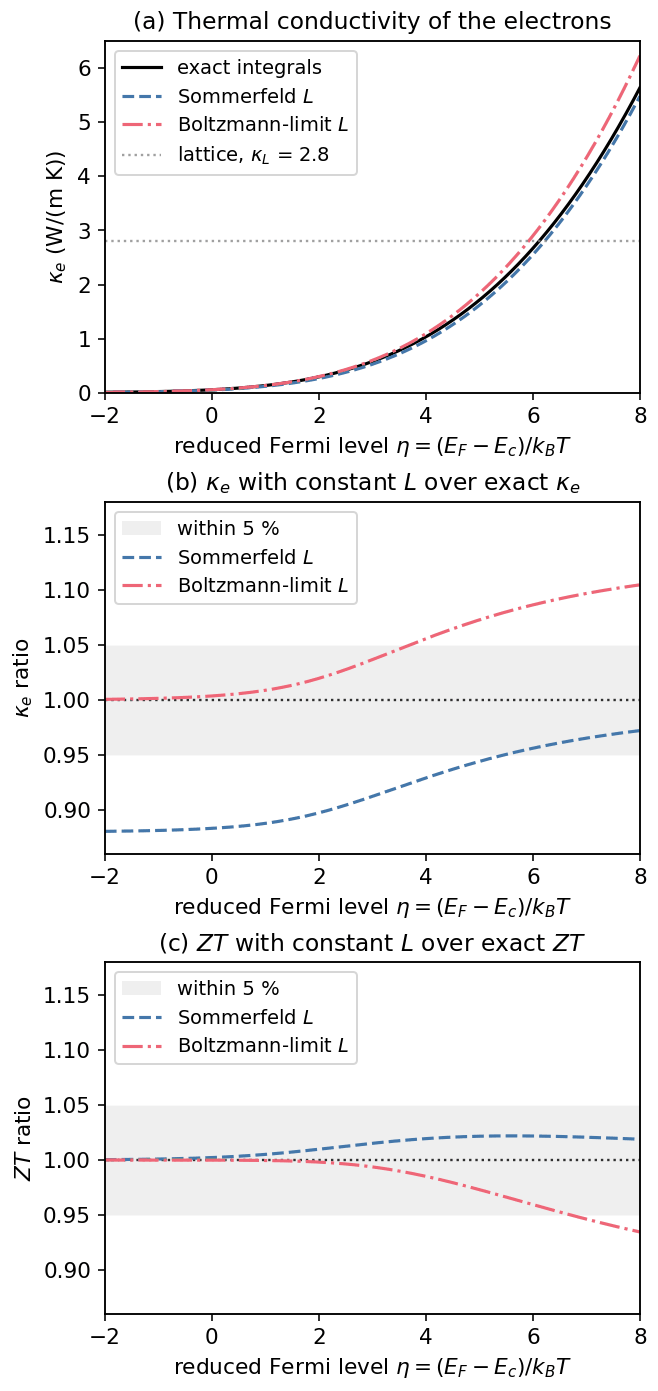

**Prediction: cut the lattice thermal conductivity $\kappa_L$ from 2.8 to 0.7 W/(m K), and leave the electrons alone.** What happens to the three panels?

The curves come from a model semiconductor at 300 K: one parabolic band, with a barrier that holds back most of the low-energy electrons. The simple formula on trial is $\kappa_e = L\sigma T$ with a constant $L$, where $\kappa_e$ is the electrons' thermal conductivity, $\sigma$ the electrical conductivity and $T$ the temperature. The Sommerfeld $L$ is the value for a metal; the Boltzmann-limit $L$ belongs to this band when it holds few electrons.

In panel (a) only the dotted line moves, down to a quarter of its height. Panel (b) stays exactly as it is, because it compares electrons with electrons.

Panel (c) must change. The figure of merit is

$$ZT = \frac{S^2\sigma T}{\kappa_e+\kappa_L},$$

where $S$ is the Seebeck coefficient. A wrong $L$ enters only through $\kappa_e$, so the error in the denominator is the error from panel (b) times the electrons' share of the heat flow, $\kappa_e/(\kappa_e+\kappa_L)$.

**The blue curve.** At $\eta = 4$, the black curve in (a) gives $\kappa_e \approx 1.0$ W/(m K). With the new lattice value the share is $1.0/1.7 \approx 0.59$. Panel (b) shows the blue curve about 7 % low there, so the denominator comes out $0.59 \times 7\,\% \approx 4\,\%$ too small and $ZT$ about 4 % too large. The same steps give about 3 % at $\eta = 2$ and 3.5 % at $\eta = 6$. The blue hump should therefore grow to about 1.04 and move to near $\eta = 4$. Compare that with where its top lies now.

The hump exists because two trends compete: going right, the Sommerfeld error shrinks while the electrons' share grows. A smaller $\kappa_L$ lets the share grow earlier, while the error is still large.

**The salmon curve.** Here both factors grow to the right, so there is no hump, only a steeper fall. At $\eta = 5$ the share becomes $1.7/2.4 \approx 0.71$ and the error in (b) is about 7 %, which makes 5 %. The curve should leave the grey band near $\eta = 5$; find its present exit in (c) to see how much range is lost.

**Where the simple formula is good enough.** For $ZT$ to within 5 %, after the change:

- Sommerfeld $L$: the whole drawn range, $\eta = -2$ to 8.
- Boltzmann-limit $L$: only up to about $\eta = 5$.

For $\kappa_e$ itself the ranges are those of panel (b), whatever the lattice does, and between the two there is a gap in which neither constant is good to 5 %.

The blue curve's safety has a limit too. Repeat the sum at $\eta = 4$ with $\kappa_L = 0.5$ W/(m K): the share is 0.67, and the hump just about touches the edge of the band.

Cost: the run behind this took 0.02 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
